# Hydrogen through a polymer seal: first arrival, steady leak and time lag

I want three things from one diffusion model of a seal: how the leak begins, where it settles, and what delay the integrated flow shows. The problems below build these in order, and the last one puts numbers on a gasket.

**Premises and conventions.** The seal is a flat slab, $0<x<L$, with diffusion along $x$ and a constant diffusion coefficient $D$. Hydrogen dissolves as molecules and obeys Henry's law, $c=Sp$, where $c$ is the amount per volume of polymer and $p$ the partial pressure. The slab is gas-free at first. At $t=0$ the face $x=0$ is exposed to hydrogen at constant pressure $p$ and takes the concentration $Sp$ at once. The face $x=L$ is swept and held at $c=0$. The exit flux per area, positive towards the swept side, is

$$J(t)=-D\left.\frac{\partial c}{\partial x}\right|_{x=L}.$$

I write $\theta=Dt/L^2$ for the scaled time and $J_\infty=DSp/L$ for a flux scale, which Problem 3 identifies as the steady flux.

## Problem 1: the transformed exit flux

Find the Laplace transform $\bar J(s)=\int_0^\infty e^{-st}J\,dt$ for $s>0$.

**Solution.** The diffusion equation is $\partial c/\partial t=D\,\partial^2c/\partial x^2$. Since $c=0$ inside the slab at $t=0$, its transform is

$$s\bar c=D\,\frac{d^2\bar c}{dx^2},\qquad \bar c(0)=\frac{Sp}{s},\qquad \bar c(L)=0 .$$

With $q=\sqrt{s/D}$, the combination of exponentials that vanishes at $x=L$ is $\sinh q(L-x)$. The condition at $x=0$ fixes its factor:

$$\bar c(x)=\frac{Sp}{s}\,\frac{\sinh q(L-x)}{\sinh qL}.$$

Differentiating at $x=L$ gives $-D\bar c'(L)=DSp\,q/(s\sinh qL)$. Because $Dq/s=\sqrt{D/s}$,

$$\bar J(s)=Sp\sqrt{\frac{D}{s}}\;\frac{1}{\sinh(L\sqrt{s/D})}.$$

## Problem 2: the early flux

Invert $\bar J$ in a form suited to short times, and bound the relative error of keeping one term.

**Solution.** I expand the hyperbolic sine in decaying exponentials:

$$\frac{1}{\sinh qL}=\frac{2e^{-qL}}{1-e^{-2qL}}=2\sum_{n=0}^{\infty}e^{-(2n+1)qL}.$$

Each term needs the transform pair, for $a>0$,

$$\int_0^\infty e^{-st}\,\frac{e^{-a^2/4t}}{\sqrt{\pi t}}\,dt=\frac{e^{-a\sqrt s}}{\sqrt s}.$$

To prove it I set $t=v^2$ and complete the square. The left side becomes

$$\frac{2}{\sqrt\pi}\,e^{-a\sqrt s}\int_0^\infty \exp\!\left[-\left(\sqrt s\,v-\frac{a}{2v}\right)^2\right]dv .$$

By the Cauchy–Schlömilch theorem the remaining integral equals $\frac{1}{\sqrt s}\int_0^\infty e^{-y^2}dy=\frac{\sqrt\pi}{2\sqrt s}$, which gives the pair.

I use it with $a=(2n+1)L/\sqrt D$. All terms are positive in time, so the sum may be transformed term by term, and

$$J(t)=2Sp\sqrt{\frac{D}{\pi t}}\;\sum_{n=0}^{\infty}\exp\!\left[-\frac{(2n+1)^2L^2}{4Dt}\right].$$

The term $n=0$ is the early law:

$$\boxed{J_1(t)=2Sp\sqrt{\frac{D}{\pi t}}\;e^{-L^2/(4Dt)}}$$

Relative to it, term $n$ has the size $e^{-n(n+1)/\theta}$, because $(2n+1)^2-1=4n(n+1)$. For $n\ge1$ we have $n(n+1)\ge2n$, so a geometric series bounds the rest:

$$0<\frac{J-J_1}{J_1}\le\sum_{n=1}^\infty e^{-2n/\theta}=\frac{1}{e^{2/\theta}-1}.$$

The bound vanishes as $\theta\to0$. Hence $J/J_1\to1$: the flux does start as $J_1$.

## Problem 3: the steady flux

Show that $J$ tends to $DSp/L$, and find a time after which its relative shortfall stays below a chosen $\eta$, with $0<\eta<1$.

**Solution.** The steady profile satisfying both face conditions is $c_\infty=Sp(1-x/L)$. The deficit $w=c_\infty-c$ obeys the diffusion equation, vanishes at both faces and starts as $c_\infty$. I expand it in $\sin(n\pi x/L)$. The coefficients are

$$\frac{2}{L}\int_0^L Sp\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=\frac{2Sp}{n\pi},$$

so that

$$w(x,t)=\sum_{n=1}^\infty\frac{2Sp}{n\pi}\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2\theta}.$$

Since $c=c_\infty-w$, the exit flux is $J=DSp/L+D\,\partial w/\partial x$ at $x=L$. With $\cos n\pi=(-1)^n$ this becomes

$$\frac{J}{J_\infty}=1+2\sum_{n=1}^\infty(-1)^n e^{-n^2\pi^2\theta},\qquad \boxed{J_\infty=\frac{DSp}{L}}$$

For $\theta>0$ the sum alternates in sign and its terms shrink. The relative shortfall $1-J/J_\infty$ therefore lies between $0$ and $2e^{-\pi^2\theta}$. It stays below $\eta$ from the time

$$t_\eta=\frac{L^2}{\pi^2D}\ln\frac{2}{\eta}$$

onwards.

## Problem 4: the time lag

Let $Q(t)=\int_0^tJ\,dt'$ be the amount released per area. At long times $Q$ approaches a straight line. Where does this line cross the time axis?

**Solution.** I avoid integrating a series by weighting the deficit with $x$:

$$W(t)=\int_0^L x\,w(x,t)\,dx .$$

Its rate of change follows from the diffusion equation and one integration by parts:

$$\frac{dW}{dt}=D\int_0^L x\,\frac{\partial^2w}{\partial x^2}\,dx
=D\left[x\frac{\partial w}{\partial x}-w\right]_0^L
=DL\left.\frac{\partial w}{\partial x}\right|_{x=L}.$$

Problem 3 gave $J-J_\infty=D\,\partial w/\partial x$ at $x=L$. So $J-J_\infty=\frac1L\,dW/dt$, and integration from $0$ to $t$ yields

$$Q(t)=J_\infty t-\frac{W(0)-W(t)}{L}.$$

The initial value is

$$W(0)=Sp\int_0^Lx\left(1-\frac{x}{L}\right)dx=\frac{SpL^2}{6}.$$

As $w$ decays, $W(t)\to0$. The asymptote is therefore $J_\infty t-SpL/6=J_\infty(t-t_{\rm lag})$, with

$$\boxed{t_{\rm lag}=\frac{SpL/6}{DSp/L}=\frac{L^2}{6D}}$$

Pressure and solubility cancel. The lag depends on the path length and the diffusion coefficient.

## Problem 5: what has happened by the time lag?

Find the exit flux and the released amount at $t=t_{\rm lag}$.

**Solution.** Here $\theta=1/6$, and the bound from Problem 2 is $1/(e^{12}-1)=$ 6.1 × 10⁻⁶. I can use the early law with that relative error:

$$\frac{J_1(t_{\rm lag})}{J_\infty}=2\sqrt{\frac{6}{\pi}}\;e^{-3/2},$$

which is 0.617. The leak has already passed half its steady value when the lag is reached.

For the amount, $Q=SpL\int_0^\theta(J/J_\infty)\,d\theta'$, because $J_\infty L^2/D=SpL$. With the early law the integral is

$$g(\theta)=4\sqrt{\frac{\theta}{\pi}}\;e^{-1/(4\theta)}-2\,\mathrm{erfc}\frac{1}{2\sqrt\theta}.$$

I check this by differentiation. The first term gives $\frac{2}{\sqrt{\pi\theta}}e^{-1/(4\theta)}+\frac{1}{\sqrt\pi\,\theta^{3/2}}e^{-1/(4\theta)}$, and the second gives $-\frac{1}{\sqrt\pi\,\theta^{3/2}}e^{-1/(4\theta)}$. What remains is $J_1/J_\infty$, and $g\to0$ as $\theta\to0$.

At the lag, $g(1/6)=$ 0.0390. A flow at the steady rate from $t=0$ would have released $SpL/6$ per area by then, so the actual release is a fraction 0.234 of that amount. The error bound for $J_1$ grows with $\theta$, so its value at $\theta=1/6$ also bounds the relative error of this integral.

The lag is thus the intercept of a late straight line. It does not mark the arrival of the first hydrogen.

The released amount per area, in units of $SpL$, is plotted against the scaled time $\theta$, together with its late straight line; in these units the curves hold for any $D$, $S$, $p$ and $L$. The straight line crosses zero at $\theta=1/6$, where the full curve has already risen to 0.0390. The two then merge as the flux becomes steady.

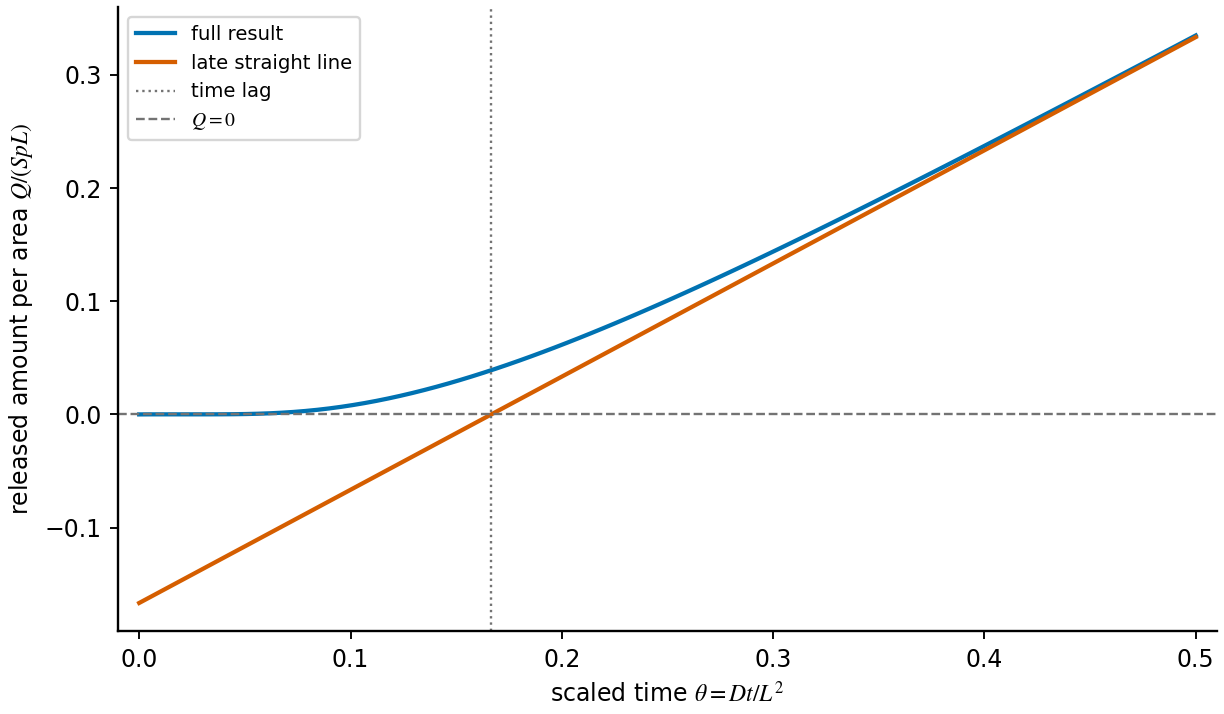

## Problem 6: when does the leak cross a threshold?

A monitor responds when the flux reaches a fraction $f$ of $J_\infty$. Find the time from the early law.

**Solution.** I set $J_1/J_\infty=\frac{2}{\sqrt{\pi\theta}}e^{-1/(4\theta)}=f$ and square it. With $u=1/(2\theta)$,

$$u\,e^{-u}=\frac{\pi f^2}{8}.$$

The function $ue^{-u}$ has its maximum $1/e$ at $u=1$. For $f<\sqrt{8/(\pi e)}$ there are two roots. The first crossing in time has the larger $u$, so I need the root with $u>1$. Taking logarithms,

$$u=\ln\frac{8u}{\pi f^2},\qquad t_f=\frac{L^2}{2Du}.$$

On this branch $ue^{-u}$ falls with $u$, so a larger $f$ means a smaller $u$ and a later response. The discarded terms of the flux are positive, so the full flux reaches the threshold no later than $t_f$.

## Problem 7: hydrogen through the gasket

A flat gasket, modelled on PTFE, separates hydrogen at 10⁵ Pa from a nitrogen purge at the same total pressure. The diffusion path is 1 mm and the exposed area 10 cm². The purge carries 10⁻⁵ mol/s past the exit face, and a monitor responds at a hydrogen-to-nitrogen mole ratio of 10⁻⁶. The monitor reads the ratio at the exit face without delay. For the polymer I take an assumed $D=$ 10⁻¹⁰ m²/s and an assumed $S=$ 3 × 10⁻⁵ mol/(m³ Pa), so the results are those of the model gasket.

Find the steady leak, the time lag, the response time, and the amount released before the response. When is the leak within 1 % of its steady value?

**Solution.** The steady flux is $J_\infty=DSp/L=$ 3.00 × 10⁻⁷ mol/(m² s). Multiplied by the area, it gives a leak of 3.00 × 10⁻¹⁰ mol/s. Divided by the purge flow, this is a steady mole ratio $y_\infty=$ 3.00 × 10⁻⁵.

I first check the swept-face premise against this result. A partial pressure $p_2$ at the exit face would change the steady flux to $DS(p-p_2)/L$, a relative loss of $p_2/p$. As the purge has total pressure $p$, $p_2/p=y/(1+y)$ for a mole ratio $y$, which is less than $y_\infty$ here. The loss is below 0.00300 %.

The monitor threshold corresponds to $f=$ 0.0333. The logarithmic equation of Problem 6 then has the root $u=$ 10.0, or $\theta=$ 0.0498. The relative error bound on the early flux at this time is 4 × 10⁻¹⁸.

The released amounts are $SpLA\,g(\theta)$, where $A$ is the area and $SpLA=$ 3.00 × 10⁻⁶ mol.

| Event | Time (s) | Hydrogen released (mol) |
|---|---|---|
| Monitor responds | 498 | 7.86 × 10⁻¹⁰ |
| Time lag | 1670 | 1.17 × 10⁻⁷ |

The leak is within 1 % of steady from $t_\eta=$ 5370 s onwards.

The monitor responds at a fraction 0.299 of the time lag. Using $L^2/(6D)$ as the time before hydrogen becomes detectable would overestimate the delay by a factor of 3.35.

**A thicker gasket.** Suppose I double $L$ and keep everything else. The time lag grows by a factor of 4. The response time grows by more: $J_\infty$ halves, so the same monitor threshold becomes $2f$, and $u$ drops to 8.49. The response time grows by a factor of 4.73, to 2360 s. Thickness therefore acts on the response twice, through the diffusion time $L^2/D$ and through the weaker steady leak.